# Dispersion interaction of two particles in a dielectric medium

## Statement

Gaussian units are used, so polarizabilities are volumes. Fields vary as $e^{-i\omega t}$, and response functions are taken at imaginary frequency $\omega=iu$ with $u\ge0$.

**Premises**

1. The medium is unbounded, homogeneous, isotropic and nonmagnetic. Medium and particles consist of harmonic polarization oscillators with frequencies $\omega_j>0$ and strengths $\Omega_j^2(\mathbf r)\ge0$, which respond locally to the electric field. The permittivity is
$$\varepsilon(\mathbf r,iu)=1+\sum_j\frac{\Omega_j^2(\mathbf r)}{\omega_j^2+u^2}.$$
Outside the particles it has the uniform value $\varepsilon=\varepsilon(iu)\ge1$, and $n=\sqrt{\varepsilon(iu)}$.
2. Field and matter are in their joint ground state, at zero temperature. The particles A and B are held a distance $R$ apart, and the permittivity of the surrounding medium does not depend on where they are.
3. The particles are neutral and spherically symmetric. At the frequencies that carry the interaction, their radii are small compared with $R$, with the decay length $c/(nu)$ of the field in the medium, and with the decay length $c/\big(u\sqrt{\varepsilon(\mathbf r,iu)}\big)$ at every point inside the particle. Each responds as a point electric dipole. Its **excess polarizability** $\alpha^*(iu)$ is defined by $\mathbf p^*=\alpha^*\mathbf E$. Here $\mathbf E$ is the incident macroscopic field, and $\mathbf p^*$ is the dipole that, placed as a source in the uniform medium, reproduces the scattered field.
4. The coupling is weak: $\eta=4\max_u|Q(u)|/R^6\ll1$, where
$$Q(u)=\frac{\alpha_A^*(iu)\,\alpha_B^*(iu)}{\varepsilon^2(iu)}.$$

**Pair potential.** To leading order in $\eta$, the energy relative to infinite separation is

$$U(R)=-\frac{\hbar}{\pi R^6}\int_0^\infty du\,\frac{\alpha_A^*\alpha_B^*}{\varepsilon^2}\,F\!\left(\frac{nuR}{c}\right),\tag{1}$$

$$F(x)=e^{-2x}\left(3+6x+5x^2+2x^3+x^4\right).\tag{2}$$

**Near and far zones.** Expression (1) tends to $-C_6/R^6$ at small $R$ and to $-C_7/R^7$ at large $R$, with

$$C_6=\frac{3\hbar}{\pi}\int_0^\infty Q(u)\,du,\qquad C_7=\frac{23\hbar c\,\alpha_A^*(0)\,\alpha_B^*(0)}{4\pi n_0^5},\tag{3}$$

where $n_0=\sqrt{\varepsilon(0)}$.

**Real cavity.** Let an atom or molecule be a point dipole with vacuum polarizability $\alpha(iu)$ at the centre of an empty spherical cavity of radius $a$, with $0<\alpha<a^3$. The filled cavity has

$$\alpha^*=\alpha_{\rm cav}+\frac{L^2\alpha}{1-f\alpha},\tag{4}$$

$$\alpha_{\rm cav}=-\varepsilon a^3\frac{\varepsilon-1}{2\varepsilon+1},\qquad L=\frac{3\varepsilon}{2\varepsilon+1},\qquad f=\frac{2(\varepsilon-1)}{(2\varepsilon+1)a^3}.\tag{5}$$

The term of $U$ proportional to $\alpha_A\alpha_B$, called the molecular term below, is (1) with

$$\alpha^*\to\alpha\left(\frac{3\varepsilon}{2\varepsilon+1}\right)^2.\tag{6}$$

It is attractive, and at no distance is it stronger than the interaction of the same molecules in vacuum.

**Sign.** The particles attract at every distance if $\alpha_A^*$ and $\alpha_B^*$ have the same sign at every $u$. They repel at every distance if the signs are opposite at every $u$.

## Proof

### 1. The ground-state energy as a frequency integral

The polarization $\mathbf P_j$ of oscillator $j$ and the electric field obey

$$\ddot{\mathbf P}_j+\omega_j^2\mathbf P_j=\frac{\Omega_j^2}{4\pi}\mathbf E,\qquad \nabla\times\nabla\times\mathbf E+\frac1{c^2}\frac{\partial^2}{\partial t^2}\Big(\mathbf E+4\pi\sum_j\mathbf P_j\Big)=0.\tag{7}$$

These equations conserve a positive energy with density $(E^2+B^2)/8\pi+\sum_j2\pi(\dot P_j^2+\omega_j^2P_j^2)/\Omega_j^2$, the sum running over the oscillators present at the point. The normal-mode frequencies $\omega_k$ are therefore real. Each mode is a quantum harmonic oscillator, and the ground-state energy is $\tfrac12\sum_k\hbar\omega_k$.

To make the number of modes finite, enclose the system in a periodic box and divide it into cells; the limits of a large box and small cells are taken in the energy difference. Let every cell carry every oscillator $j$, with $\Omega_j=0$ where that kind of matter is absent. The added oscillators are not driven by the field and contribute a constant. The number of modes is then independent of $R$.

For two frequencies $\omega,\omega'\ge0$,

$$\int_0^\infty du\,\ln\frac{u^2+\omega^2}{u^2+\omega'^2}=\pi(\omega-\omega').$$

Indeed, both sides vanish at $\omega=\omega'$, and the derivative of the left side with respect to $\omega$ is $\int_0^\infty2\omega\,du/(u^2+\omega^2)=\pi$. Summing over the modes at separation $R$ and at infinite separation gives

$$U(R)=\frac{\hbar}{2\pi}\int_0^\infty du\,\ln\frac{D(u;R)}{D(u;\infty)},\qquad D=\prod_k\left(u^2+\omega_k^2\right).\tag{8}$$

At $\omega=iu$ the second time derivative becomes $u^2$, and (7) becomes a homogeneous linear system. Its determinant is a polynomial in $u^2$ with zeros at $u^2=-\omega_k^2$ and a leading coefficient independent of $R$. It thus equals $D$ up to a factor that cancels in (8).

Eliminate the matter variables by $\mathbf P_j=\Omega_j^2\mathbf E/[4\pi(\omega_j^2+u^2)]$. By the Schur formula for block determinants, the determinant splits into the product of the factors $\omega_j^2+u^2$, which is independent of $R$, and the determinant of the remaining field operator

$$M=\nabla\times\nabla\times{}+\frac{u^2}{c^2}\,\varepsilon(\mathbf r,iu).$$

Hence $\det M$ may replace $D$ in (8).

### 2. The part that depends on the separation

Write $\varepsilon(\mathbf r,iu)=\varepsilon+4\pi\chi_A(\mathbf r)+4\pi\chi_B(\mathbf r)$. Each excess susceptibility $\chi$ vanishes outside its particle and can have either sign. Let $M_0$ be the operator $M$ of the uniform medium. A source polarization $\mathbf P$ in that medium produces a field with $M_0\mathbf E=-4\pi(u^2/c^2)\mathbf P$, that is

$$\mathbf E=G\mathbf P,\qquad G=-\frac{4\pi u^2}{c^2}M_0^{-1}.\tag{9}$$

This defines the bulk Green tensor $G$, and it gives $M=M_0(1-G\chi_A-G\chi_B)$.

A single particle in an incident field acquires the excess polarization $\mathbf P=\chi(\mathbf E_{\rm inc}+G\mathbf P)$. The solution is $\mathbf P=T\mathbf E_{\rm inc}$ with $T=\chi(1-G\chi)^{-1}$. Since $(1-G\chi_A)GT_A=G\chi_A$ and $GT_B(1-G\chi_B)=G\chi_B$, multiplying out confirms the factorization

$$1-G\chi_A-G\chi_B=(1-G\chi_A)\,(1-GT_AGT_B)\,(1-G\chi_B).$$

By translation invariance of the medium, the determinants of $M_0$ and of the two outer factors do not depend on the positions of the particles. They cancel in (8). The middle factor contains the propagation from one particle to the other, and its determinant tends to 1 as $R\to\infty$. Therefore

$$U=\frac{\hbar}{2\pi}\int_0^\infty du\,\ln\det\left(1-GT_AGT_B\right).$$

By premise 3, $T_A$ turns an incident field into the point source $\alpha_A^*\,\mathbf E_{\rm inc}(\mathbf r_A)\,\delta(\mathbf r-\mathbf r_A)$, and likewise for B. The identity $\det(1-XY)=\det(1-YX)$ then reduces the determinant to that of a $3\times3$ matrix:

$$U=\frac{\hbar}{2\pi}\int_0^\infty du\,\ln\det\left[1-\alpha_A^*\alpha_B^*\,G(\mathbf R)\,G(-\mathbf R)\right],\tag{10}$$

with $\mathbf R=\mathbf r_A-\mathbf r_B$. No assumption about the signs of the excess polarizabilities has entered.

### 3. The bulk Green tensor

Put $\kappa=nu/c$. For a point dipole $\mathbf p$ at the origin, (9) reads

$$\nabla\times\nabla\times\mathbf E+\kappa^2\mathbf E=-\frac{4\pi\kappa^2}{\varepsilon}\,\mathbf p\,\delta(\mathbf r).$$

Taking the divergence gives $\nabla\cdot\mathbf E=-(4\pi/\varepsilon)\,\mathbf p\cdot\nabla\delta(\mathbf r)$. Inserting this in $\nabla\times\nabla\times\mathbf E=\nabla(\nabla\cdot\mathbf E)-\nabla^2\mathbf E$ yields

$$(-\nabla^2+\kappa^2)\,\mathbf E=\frac{4\pi}{\varepsilon}\left(\nabla\nabla-\kappa^2\right)\mathbf p\,\delta(\mathbf r).$$

The decaying solution of $(-\nabla^2+\kappa^2)g=4\pi\delta(\mathbf r)$ is $g=e^{-\kappa r}/r$. Derivatives commute with the operator on the left, so

$$G(\mathbf r)=\frac1\varepsilon\left(\nabla\nabla-\kappa^2\right)\frac{e^{-\kappa r}}{r}.$$

This tensor is even in $\mathbf r$. For a radial function, $\nabla\nabla g$ has the eigenvalue $g''$ along $\mathbf r$ and the eigenvalue $g'/r$ in both transverse directions. At $r=R$, with $x=\kappa R$,

$$g''=\frac{(2+2x+x^2)\,e^{-x}}{R^3},\qquad \frac{g'}{R}=-\frac{(1+x)\,e^{-x}}{R^3},\qquad \kappa^2g=\frac{x^2e^{-x}}{R^3}.$$

The longitudinal eigenvalue and the doubly degenerate transverse eigenvalue of $G$ are thus

$$G_\parallel=\frac{2(1+x)\,e^{-x}}{\varepsilon R^3},\qquad G_\perp=-\frac{(1+x+x^2)\,e^{-x}}{\varepsilon R^3}.\tag{11}$$

### 4. The pair potential

In this eigenbasis the logarithm in (10) is $\ln(1-\lambda_\parallel)+2\ln(1-\lambda_\perp)$, where $\lambda_{\parallel}=\alpha_A^*\alpha_B^*G_{\parallel}^2$ and $\lambda_{\perp}=\alpha_A^*\alpha_B^*G_{\perp}^2$. From $1+x\le e^x$ and $1+x+x^2\le2e^x$, both eigenvalues (11) are bounded in magnitude by $2/(\varepsilon R^3)$, so $|\lambda|\le\eta$.

The power series of the logarithm gives $|\ln(1-\lambda)+\lambda|\le\lambda^2/[2(1-|\lambda|)]$. At a given $u$ all the $\lambda$ share the sign of $Q$. Replacing $\ln(1-\lambda)$ by $-\lambda$ therefore leaves a remainder of at most $\eta/[2(1-\eta)]$ times the integrand retained, which is small by premise 4. The result is

$$U=-\frac{\hbar}{2\pi}\int_0^\infty du\,\alpha_A^*\alpha_B^*\left(G_\parallel^2+2G_\perp^2\right).$$

With (11),

$$G_\parallel^2+2G_\perp^2=\frac{e^{-2x}}{\varepsilon^2R^6}\left[4(1+x)^2+2(1+x+x^2)^2\right]=\frac{2F(x)}{\varepsilon^2R^6},$$

because the bracket expands to $6+12x+10x^2+4x^3+2x^4$. This proves (1) and (2).

### 5. The two limits

Differentiating (2) gives

$$F'(x)=-2x\left(1+2x+x^3\right)e^{-2x}\le0,$$

so $F$ falls monotonically from $F(0)=3$ to zero. The function $Q$ is bounded by premise 4. It falls off at least as $u^{-4}$, because each $\chi$ falls off at least as $u^{-2}$ by premise 1, and it is therefore integrable.

*Near zone.* The integrand of (1) is bounded by $3|Q|$ and tends to $3Q$ as $R\to0$. By dominated convergence $R^6U\to-C_6$. Within premises 3 and 4, this form applies when $nuR/c\ll1$ over the frequencies that carry the integral of $Q$.

*Far zone.* Substitute $u=cy/R$ in (1):

$$R^7U=-\frac{\hbar c}{\pi}\int_0^\infty dy\;Q(cy/R)\,F(ny),$$

where $n$ is also taken at $u=cy/R$. Since $n\ge1$ and $F$ decreases, the integrand is bounded by the integrable function $F(y)\max|Q|$. As $R\to\infty$, $Q$ and $n$ may thus be replaced by their static values, and the integral tends to $Q(0)\,n_0^{-1}\int_0^\infty F\,dx$. With $\int_0^\infty x^me^{-2x}dx=m!/2^{m+1}$,

$$\int_0^\infty F\,dx=\frac32+\frac32+\frac54+\frac34+\frac34=\frac{23}{4}.$$

Since $Q(0)=\alpha_A^*(0)\alpha_B^*(0)/n_0^4$, this proves (3). Four of the five powers of $n_0$ come from the screening of the two Green tensors. The fifth comes from the reduced speed of light, which lowers the cutoff frequency to the order of $c/(n_0R)$.

### 6. Excess polarizabilities

By premise 3 the field in and near a particle is quasistatic. Let the incident field $E_0$ point along the polar axis. According to (11) at $x=0$, a source dipole in the medium has its vacuum field divided by $\varepsilon$, so the potential outside a particle of radius $a$ is

$$\phi_{\rm out}=\left(-E_0r+\frac{p^*}{\varepsilon r^2}\right)\cos\theta.$$

*Real cavity.* Inside the cavity the potential is that of the molecular dipole $p$ plus a uniform field $E_c$ which polarizes it:

$$\phi_{\rm in}=\left(-E_cr+\frac{p}{r^2}\right)\cos\theta,\qquad p=\alpha E_c.$$

Continuity of the potential and of the normal displacement at $r=a$ requires

$$E_0-\frac{p^*}{\varepsilon a^3}=E_c-\frac{p}{a^3},\qquad \varepsilon E_0+\frac{2p^*}{a^3}=E_c+\frac{2p}{a^3}.$$

The first condition gives $p^*=\varepsilon a^3(E_0-E_c)+\varepsilon p$. Inserting it in the second gives $(2\varepsilon+1)E_c=3\varepsilon E_0+2(\varepsilon-1)p/a^3$. In the notation of (5) the two results are

$$E_c=LE_0+fp,\qquad p^*=\alpha_{\rm cav}E_0+Lp,\tag{12}$$

where $\varepsilon a^3(1-L)=\alpha_{\rm cav}$ and $\varepsilon(1-fa^3)=L$ have been used. The factor $L$ appears twice: it converts the incident field into the field in the cavity, and it converts the molecular dipole into the source seen from outside. The term $fp$ is the reaction field of the cavity wall.

With $p=\alpha E_c$, the first relation gives $p=L\alpha E_0/(1-f\alpha)$. The denominator is positive, because $f<1/a^3$ and $\alpha<a^3$. The second relation then gives (4).

Expanding (4) in the molecular polarizability gives $\alpha^*=\alpha_{\rm cav}+L^2\alpha+O(\alpha^2)$. The potential (1) is bilinear in $\alpha_A^*$ and $\alpha_B^*$. It therefore separates into a cavity–cavity term, cavity–molecule terms and molecule–molecule terms, and the one proportional to $\alpha_A\alpha_B$ is obtained by the replacement (6). This molecular term does not contain the cavity radii. The energy of two molecules that move together with their cavities is given by (1) with the whole of (4).

*Dielectric sphere.* For a homogeneous sphere of permittivity $\varepsilon_s(iu)$ the inner potential is $-E_cr\cos\theta$. The boundary conditions become $E_0-p^*/(\varepsilon a^3)=E_c$ and $\varepsilon E_0+2p^*/a^3=\varepsilon_sE_c$. Eliminating $E_c$ gives

$$\alpha^*=\varepsilon a^3\,\frac{\varepsilon_s-\varepsilon}{\varepsilon_s+2\varepsilon}.\tag{13}$$

For $\varepsilon_s=1$ this equals $\alpha_{\rm cav}$, which is thus the excess polarizability of the empty cavity.

### 7. Weakening of the molecular term

With (6), the integrand of (1) is

$$\alpha_A\alpha_B\left[\frac{9\varepsilon}{(2\varepsilon+1)^2}\right]^2F\!\left(\frac{nuR}{c}\right).$$

It is positive. The bracket equals $L^2/\varepsilon$ and does not exceed 1, because $(2\varepsilon+1)^2-9\varepsilon=(4\varepsilon-1)(\varepsilon-1)\ge0$. Also $F(nuR/c)\le F(uR/c)$. The integrand therefore does not exceed its vacuum value at any $u$, and the same holds for $|U|$ at any $R$. In the far zone, (3) gives the ratio

$$\frac{C_7^{\rm mol}}{C_7^{\rm vac}}=\frac{L^4(0)}{n_0^5}=\frac{81\,n_0^3}{(2n_0^2+1)^4}.\tag{14}$$

### 8. The sign of the force

Let $K=-dU/dR$, so that $K>0$ means repulsion. Differentiating (1), with $R\,\partial x/\partial R=x$, gives

$$K=-\frac{\hbar}{\pi R^7}\int_0^\infty du\,Q(u)\,H\!\left(\frac{nuR}{c}\right),\tag{15}$$

$$H(x)=6F-xF'=2e^{-2x}\left(9+18x+16x^2+8x^3+3x^4+x^5\right).$$

The kernel $H$ is positive. If $Q$ keeps one sign, $K$ has the opposite sign at every distance, which proves the sign rule and the attractive character of the molecular term. Identical particles have $Q\ge0$ and attract. By (13), two spheres with $\varepsilon_A>\varepsilon>\varepsilon_B$ at every $u$ repel.

If $Q$ changes sign, the limits of step 5 can be applied to (15). Since $H(0)=18$ and $\int_0^\infty H\,dx=7\cdot\tfrac{23}{4}$, the force tends to $-6C_6/R^7$ in the near zone and to $-7C_7/R^8$ in the far zone. It reverses with distance when $C_6$ and $C_7$ have opposite signs.

## Numerical illustration

Two identical molecules of a process gas are trapped in cavities of a model oxide. All material parameters are assumed, and the results are those of the model. The oxide has one infrared and one ultraviolet oscillator, and the molecule has a single oscillator:

$$\varepsilon(iu)=1+\frac{S_1}{1+u^2/\omega_1^2}+\frac{S_2}{1+u^2/\omega_2^2},\qquad \alpha(iu)=\frac{\alpha_0}{1+u^2/\omega_0^2}.$$

The assumed values for the oxide are $S_1$ = 2, $\hbar\omega_1$ = 0.1 eV, $S_2$ = 1 and $\hbar\omega_2$ = 12 eV. Those for the molecule are $\alpha_0$ = 2.5 Å³ and $\hbar\omega_0$ = 15 eV, with an assumed cavity radius $a$ = 2 Å.

At $u=0$ these give $n_0$ = 2, $L$ = 1.33 and $f\alpha$ = 0.208. The molecular part (6) is 4.44 Å³, the empty cavity has $\alpha_{\rm cav}$ = −10.7 Å³, and the filled cavity has $\alpha^*$ = −5.05 Å³ by (4). This negative excess polarizability passes through zero at $\hbar u$ = 0.212 eV and is positive, 0.525 Å³, at $u=\omega_2$.

From (4), (5) and $L^2\le\varepsilon$ follows $|\alpha^*|/\varepsilon\le a^3/2+\alpha_0/(1-\alpha_0/a^3)$. Hence $\eta$ is at most 3.6 × 10⁻⁶ for $R\ge$ 2 nm, and premise 4 is met.

The table lists $-R^6U$ in eV Å⁶, computed from (1). Its first row is the near-zone limit and its last row the far-zone form, both from (3).

| $R$ | Molecules in vacuum | Molecular term (6) | Two filled cavities | Filled and empty cavity |
|---|---|---|---|---|
| limit $C_6$ | 70.3 | 44.7 | 3.26 | −9.19 |
| 2 nm | 69.9 | 44.2 | 3.22 | −9.09 |
| 100 nm | 20.8 | 7.85 | 0.533 | −1.27 |
| 2000 nm | 1.13 | 0.192 | 0.0876 | 0.217 |
| 20000 nm | 0.113 | 0.0113 | 0.0143 | 0.0303 |
| $C_7/R$ at 20000 nm | 0.113 | 0.0111 | 0.0144 | 0.0304 |

The medium reduces the molecular term to 0.636 of the vacuum interaction in the near zone and, by (14), to 0.0988 of it in the far zone. Two filled cavities attract at every distance. At 2 nm their energy is −5.04 × 10⁻⁸ eV, smaller in magnitude than the molecular term of −6.91 × 10⁻⁷ eV, because the two parts of (4) have opposite signs.

For a filled and an empty cavity, $C_6$ is negative and $C_7$ is positive, and the energy changes sign between 100 nm and 2000 nm. This pair repels in the near zone, where the frequencies with excess polarizabilities of opposite sign dominate the integral. It attracts in the far zone, where the two negative static values set the sign.

Which frequencies attract and which repel? The plot shows the excess polarizabilities of the filled and the empty cavity, together with the molecular part (6), against $\hbar u$ for the model oxide with $a$ = 2 Å and $\alpha_0$ = 2.5 Å³. The empty cavity is negative throughout, while the filled cavity turns positive at 0.212 eV, so for this pair the frequencies below that value attract, and those above it repel until $F$ cuts them off at large $R$.

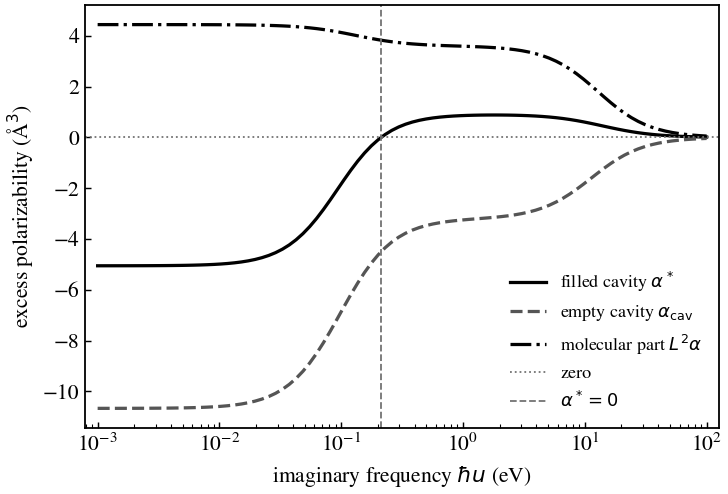

